# Vapour infiltration with irreversible trapping: uptake from the linear start to the diffusion front

I want the amount of precursor bound in a thick polymer film after an exposure of duration $t$, when the precursor diffuses in and is consumed by a finite stock of reactive sites. With $D$ the diffusion coefficient of the free precursor, $k$ the second-order trapping constant, $N$ the initial site density and $C_s$ the free concentration just inside the surface, the result is

$$M(t)=\sqrt{\frac{2DN}{k}}\;\sqrt{\tau-1+e^{-\tau}},\qquad \tau=kC_st .$$

Here $M$ is a number of bound precursor molecules per unit film area. I derive it first, then extract the two limiting laws, the profile and the temperature dependence.

## Premises

The coordinate $x$ runs from the film surface at $x=0$ into the film. I write $c(x,t)$ for the density of free precursor and $n(x,t)$ for the density of unreacted sites. My premises are:

1. One precursor molecule consumes one site, irreversibly, at the rate $kcn$ per unit volume.
2. $D$ and $k$ are independent of position, of time and of the degree of reaction. The film does not swell, and bound product does not move.
3. The sites start uniform: $n(x,0)=N$.
4. From $t=0$ on, the surface holds $c(0,t)=C_s$, a constant.
5. Diffusion is quasi-steady: the storage term $\partial c/\partial t$ is dropped from the balance of free precursor.
6. The film is thick: I treat it as the half-space $x>0$, with $c$ and its time integral, and their gradients, vanishing as $x\to\infty$.

Premises 1, 2 and 5 give the pair of equations

$$D\,\frac{\partial^2c}{\partial x^2}=kcn,\qquad \frac{\partial n}{\partial t}=-kcn. \tag{1}$$

## Step 1: one time integral removes the coupling

I define the dimensionless local exposure

$$u(x,t)=k\int_0^t c(x,t')\,dt'. \tag{2}$$

At fixed $x$ the site equation reads $\partial\ln n/\partial t=-kc$. Integrating from $n=N$ at $t=0$ gives

$$n=N e^{-u}. \tag{3}$$

The two equations in (1) share the term $kcn$, so $D\,\partial^2c/\partial x^2=-\partial n/\partial t$. I integrate this over time at fixed $x$. The left side becomes $(D/k)\,\partial^2u/\partial x^2$ by (2), and the right side becomes $N-n$. With (3),

$$\ell^2\,\frac{\partial^2u}{\partial x^2}=1-e^{-u},\qquad \ell=\sqrt{\frac{D}{kN}}. \tag{4}$$

Time has left the differential equation. It enters through the surface value, which premise 4 fixes:

$$u(0,t)=kC_st=\tau. \tag{5}$$

The length $\ell$ is the distance over which free precursor decays in a film whose sites are all unreacted: for $n=N$, the first equation in (1) has the decaying solution $c=C_se^{-x/\ell}$.

## Step 2: a first integral

I multiply (4) by $\partial u/\partial x$. Both sides are then derivatives with respect to $x$:

$$\frac{\partial}{\partial x}\left[\frac{\ell^2}{2}\left(\frac{\partial u}{\partial x}\right)^2\right]=\frac{\partial}{\partial x}\,G(u),\qquad G(u)=\int_0^u(1-e^{-v})\,dv=u-1+e^{-u}. \tag{6}$$

The bracket and $G$ therefore differ by a constant. As $x\to\infty$, both $u$ and its gradient vanish, and $G(0)=0$, so the constant is zero. Since $G(u)>0$ for $u>0$, the gradient cannot change sign while $u$ is positive. The exposure falls from $\tau$ to zero, which selects the negative root:

$$\frac{\partial u}{\partial x}=-\frac{\sqrt{2G(u)}}{\ell}. \tag{7}$$

## Step 3: the uptake

Every consumed site holds one precursor molecule, so the bound density is $N-n=N(1-e^{-u})$. I integrate it over depth and use (4):

$$M=\int_0^\infty N(1-e^{-u})\,dx=N\ell^2\int_0^\infty\frac{\partial^2u}{\partial x^2}\,dx=-N\ell^2\left.\frac{\partial u}{\partial x}\right|_{x=0}.$$

The gradient at infinity contributes nothing. At the surface $u=\tau$, so (7) gives

$$M=N\ell\sqrt{2G(\tau)}=\sqrt{\frac{2DN}{k}}\sqrt{\tau-1+e^{-\tau}}. \tag{8}$$

The second form follows from $N\ell=\sqrt{DN/k}$. No approximation was made after the premises, so (8) is the exact uptake of the model they define.

## Step 4: the two limiting laws

**Short exposure.** Expanding the exponential gives $2G(\tau)=\tau^2(1-\tau/3+\dots)$, hence

$$M=N\ell\,\tau\left(1-\frac{\tau}{6}+\dots\right)\;\to\; C_s\sqrt{DkN}\;t. \tag{9}$$

The law is linear in time because the sites are still almost all unreacted as $\tau\to0$. Its rate contains $D$ and $k$ with equal powers: precursor reacts while it diffuses through the layer of depth $\ell$. The early regime of a thick film is thus controlled jointly by reaction and diffusion.

**Long exposure.** As $\tau\to\infty$ the exponential vanishes and $G(\tau)/\tau\to1$, so

$$M\to\sqrt{2DNC_st}. \tag{10}$$

The constant $k$ has dropped out. This is the law of a sharp front: if all sites are filled to a depth $X$ and precursor crosses this depth with the linear gradient $C_s/X$, then $N\,dX/dt=DC_s/X$. Its integral is $X^2=2DC_st/N$, and $NX$ reproduces (10).

**Both are upper bounds.** For $v>0$ the integrand of $G$ obeys $1-e^{-v}<v$ and $1-e^{-v}<1$. Therefore $G(\tau)<\tau^2/2$ and $G(\tau)<\tau$, and the uptake lies below both limiting laws at every $\tau>0$. The two laws cross where $\tau=\sqrt{2\tau}$, that is at $\tau=2$. There the true uptake is $\sqrt{(1+e^{-2})/2}=$ 0.753 of their common value.

The scaled uptake $M/(N\ell)$ is plotted against $\tau$ on logarithmic axes, together with the two limiting laws; in these variables the curves hold for any fixed $D$, $k$, $N$ and $C_s$. The full result leaves the linear law gradually, passes below the crossing at $\tau=2$ and approaches the square-root law from below.

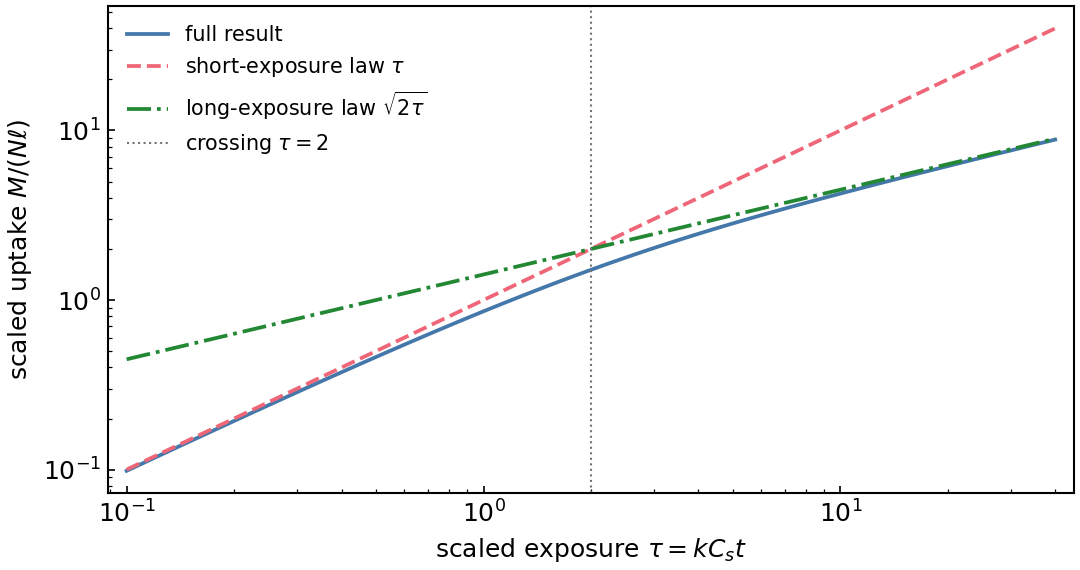

## Step 5: what a plot of squared uptake contains

I square (8) and introduce $t_0=1/(kC_s)$ and $S=2DNC_s$:

$$M^2=S\left[t-t_0\left(1-e^{-t/t_0}\right)\right]. \tag{11}$$

At long times $M^2$ approaches a straight line of slope $S$ whose extrapolation meets the time axis at $t_0$. The slope gives the product $DNC_s$ and the intercept gives $kC_s$. The initial uptake rate from (9) is then no longer free:

$$r_0=C_s\sqrt{DkN}=\sqrt{\frac{S}{2t_0}}. \tag{12}$$

Three features of one uptake curve are tied together by two parameters. A curve that violates (12) contradicts at least one premise, whatever values $D$, $k$, $N$ and $C_s$ have.

## Step 6: the profile slides without changing shape

Separating variables in (7) and integrating from the surface gives the depth at which the exposure has the value $u$:

$$x(u,\tau)=\ell\int_u^\tau\frac{dv}{\sqrt{2G(v)}}. \tag{13}$$

I differentiate with respect to $\tau$ at fixed $u$:

$$\left.\frac{\partial x}{\partial\tau}\right|_u=\frac{\ell}{\sqrt{2G(\tau)}}.$$

The right side does not contain $u$. All levels of exposure move inward at the same speed, and by (3) so do all levels of site occupation. The bound profile is one fixed curve that slides into the film, and a longer exposure uncovers more of it at the surface. Its width is set by $\ell$ from the start.

The free precursor follows from the same sliding motion. From (2), $c=C_s\,\partial u/\partial\tau$ at fixed $x$. For a function that slides,

$$\left.\frac{\partial u}{\partial\tau}\right|_x=-\frac{\partial u}{\partial x}\left.\frac{\partial x}{\partial\tau}\right|_u,\qquad\text{so}\qquad c=C_s\sqrt{\frac{G(u)}{G(\tau)}}. \tag{14}$$

I check that this $c$ solves the original equation. By (7), a derivative with respect to $x$ equals $-(p/\ell)\,d/du$ with $p=\sqrt{2G}$. Since $c$ is proportional to $p$ at fixed time, and $p\,dp/du=dG/du=1-e^{-u}$, two derivatives give $\ell^2\,\partial^2c/\partial x^2=e^{-u}c$. Multiplied by $kN$, this is $D\,\partial^2c/\partial x^2=kcn$.

## Step 7: a check that avoids the time integral

I expand (1) directly at small $\tau$, with $y=x/\ell$. At lowest order $c/C_s=e^{-y}$, and the sites obey $n/N=1-\tau e^{-y}$ to first order. Writing $c/C_s=e^{-y}+\tau c_1$, the terms linear in $\tau$ in the diffusion equation are

$$c_1''=c_1-e^{-2y},\qquad c_1(0)=0,\quad c_1(\infty)=0,$$

with the solution $c_1=(e^{-y}-e^{-2y})/3$. The binding rate per unit area is $\int_0^\infty kcn\,dx$, which in these variables becomes

$$\frac{1}{N\ell}\frac{dM}{d\tau}=\int_0^\infty\left[e^{-y}+\tau\left(c_1-e^{-2y}\right)\right]dy+\dots=1-\frac{\tau}{3}+\dots$$

Integration gives $M=N\ell(\tau-\tau^2/6+\dots)$, in agreement with (9).

## Step 8: consistency of premises 5 and 6

**Free inventory.** The quasi-steady balance leaves out the precursor stored in free form. I compute this store from (14). Equation (7) turns (14) into $c=C_s\,(\partial u/\partial x)/(\partial u/\partial x)_{x=0}$, whose integral over depth is $C_s\ell\tau/\sqrt{2G(\tau)}$. Dividing by (8),

$$\rho=\frac{\text{free}}{\text{bound}}=\frac{C_s}{N}\,\frac{\tau}{2G(\tau)}. \tag{15}$$

For $\tau\to\infty$ this tends to $C_s/(2N)$. For $\tau\to0$ it grows as $C_s/(N\tau)=1/(kNt)$. Consistency therefore asks for $C_s\ll N$ and for $t\gg1/(kN)$. The linear law (9) then occupies the window $1/(kN)\ll t\ll1/(kC_s)$, which is open when $C_s\ll N$. The ratio $\rho$ is a consistency measure, and I do not use it as an error bound.

**Finite thickness.** Let the film end at $x=L$ on a substrate that neither passes nor traps precursor. Its exposure $u_f$ obeys (4) with $u_f(0)=\tau$ and $u_f'(L)=0$. I compare it with the half-space solution $u$ through $w=u_f-u$.

Suppose $w$ were negative somewhere. Its negative minimum could not lie inside the film, because there $w''\ge0$, while (4) gives $\ell^2w''=e^{-u}-e^{-u_f}<0$. It could not lie at $L$, because $w'(L)=-u'(L)>0$. It could not lie at the surface, where $w=0$. Hence $u_f\ge u$, and the film binds at least as much as the half-space binds between $0$ and $L$. The half-space binds $N\ell\sqrt{2G(u(L))}$ beyond $L$, by the argument of Step 3 started at $L$.

For the upper side, the first integral in the film has the constant $-G(u_f(L))$, so its uptake is $M_L=N\ell\sqrt{2G(\tau)-2G(u_f(L))}<M$. Together,

$$1-\sqrt{\frac{G(u(L))}{G(\tau)}}\;\le\;\frac{M_L}{M}\;<\;1. \tag{16}$$

The film counts as thick when the half-space exposure at the depth of the substrate satisfies $G(u(L))\ll G(\tau)$.

## Step 9: temperature dependence

I now let the film temperature $T$ vary at fixed exposure time and fixed precursor pressure, with $N$ independent of $T$. I take

$$D\propto e^{-E_D/k_BT},\qquad k\propto e^{-E_k/k_BT},\qquad C_s\propto e^{+Q/k_BT}.$$

A positive $Q$ means that sorption releases heat and that $C_s$ falls on heating. I define the apparent activation energy of uptake as $E_{\rm app}=-\partial\ln M/\partial(1/k_BT)$.

From (8), $\ln M=\tfrac12\ln D-\tfrac12\ln k+\tfrac12\ln G(\tau)+\text{const}$. The first two terms contribute $(E_D-E_k)/2$. In the third, $\tau=kC_st$ carries the energy $E_k-Q$, multiplied by the logarithmic slope

$$s(\tau)=\frac12\frac{d\ln G}{d\ln\tau}=\frac{\tau(1-e^{-\tau})}{2(\tau-1+e^{-\tau})}. \tag{17}$$

The result is

$$E_{\rm app}=\frac{E_D-E_k}{2}+s(\tau)\,(E_k-Q). \tag{18}$$

At fixed temperature $\tau$ is proportional to $t$, so $s=\partial\ln M/\partial\ln t$ is also the local time exponent of the uptake. It tends to 1 for $\tau\to0$ and to $1/2$ for $\tau\to\infty$. The apparent energy thus has the limits

$$E_{\rm app}\to\frac{E_D+E_k}{2}-Q\quad(\tau\to0),\qquad E_{\rm app}\to\frac{E_D-Q}{2}\quad(\tau\to\infty).$$

An Arrhenius plot of uptake at fixed time can therefore bend although $E_D$, $E_k$ and $Q$ are constants. The time exponent at each temperature tells which part of the bend one is on.

## Numerical illustration: an ester-containing photoresist

I take a model resist film of thickness 300 nm whose ester groups are the trapping sites. It is exposed for 100 s at 350, 380 or 410 K. All material parameters are assumed, so the results belong to the model:

- site density $N=$ 5 nm⁻³;
- at 380 K, $D=$ 2000 nm² s⁻¹, $k=$ 1 nm³ s⁻¹ and $C_s=$ 0.02 nm⁻³;
- $E_D=$ 0.6 eV, $E_k=$ 0.9 eV and $Q=$ 0.4 eV.

The exponential laws of Step 9 carry $D$, $k$ and $C_s$ to the other two temperatures. Equations (8), (15), (17) and (18) then give:

| Quantity | 350 K | 380 K | 410 K |
|---|---|---|---|
| $D$ (nm² s⁻¹) | 416 | 2000 | 7640 |
| $k$ (nm³ s⁻¹) | 0.0948 | 1 | 7.47 |
| $C_s$ (nm⁻³) | 0.0570 | 0.02 | 0.00818 |
| $\tau$ | 0.540 | 2 | 6.11 |
| $\ell$ (nm) | 29.6 | 20 | 14.3 |
| $M$ (nm⁻²) | 73.4 | 151 | 229 |
| $M/N$ (nm) | 14.7 | 30.1 | 45.8 |
| $s$ | 0.918 | 0.762 | 0.596 |
| $E_{\rm app}$ (eV) | 0.309 | 0.231 | 0.148 |
| $\rho$ | 0.0251 | 0.00352 | 9.78 × 10⁻⁴ |

The length $M/N$ is the thickness of fully reacted film that would hold the same uptake.

To check the thickness, I use (13) to find the depth at which the exposure has dropped to $u=$ 0.001. It is 189, 159 and 139 nm at the three temperatures, less than the film thickness in each case. By (16), the finite film then binds less than the half-space by a fraction of at most 0.00202, the largest of the three bounds, which belongs to 350 K.

Heating raises the uptake, although $C_s$ falls. At 380 K the exposure sits at the crossing $\tau=2$ of the two limiting laws. Across the temperature range the time exponent drops from 0.918 to 0.596, and the apparent activation energy drops with it from 0.309 to 0.148 eV, while the three underlying energies stay fixed.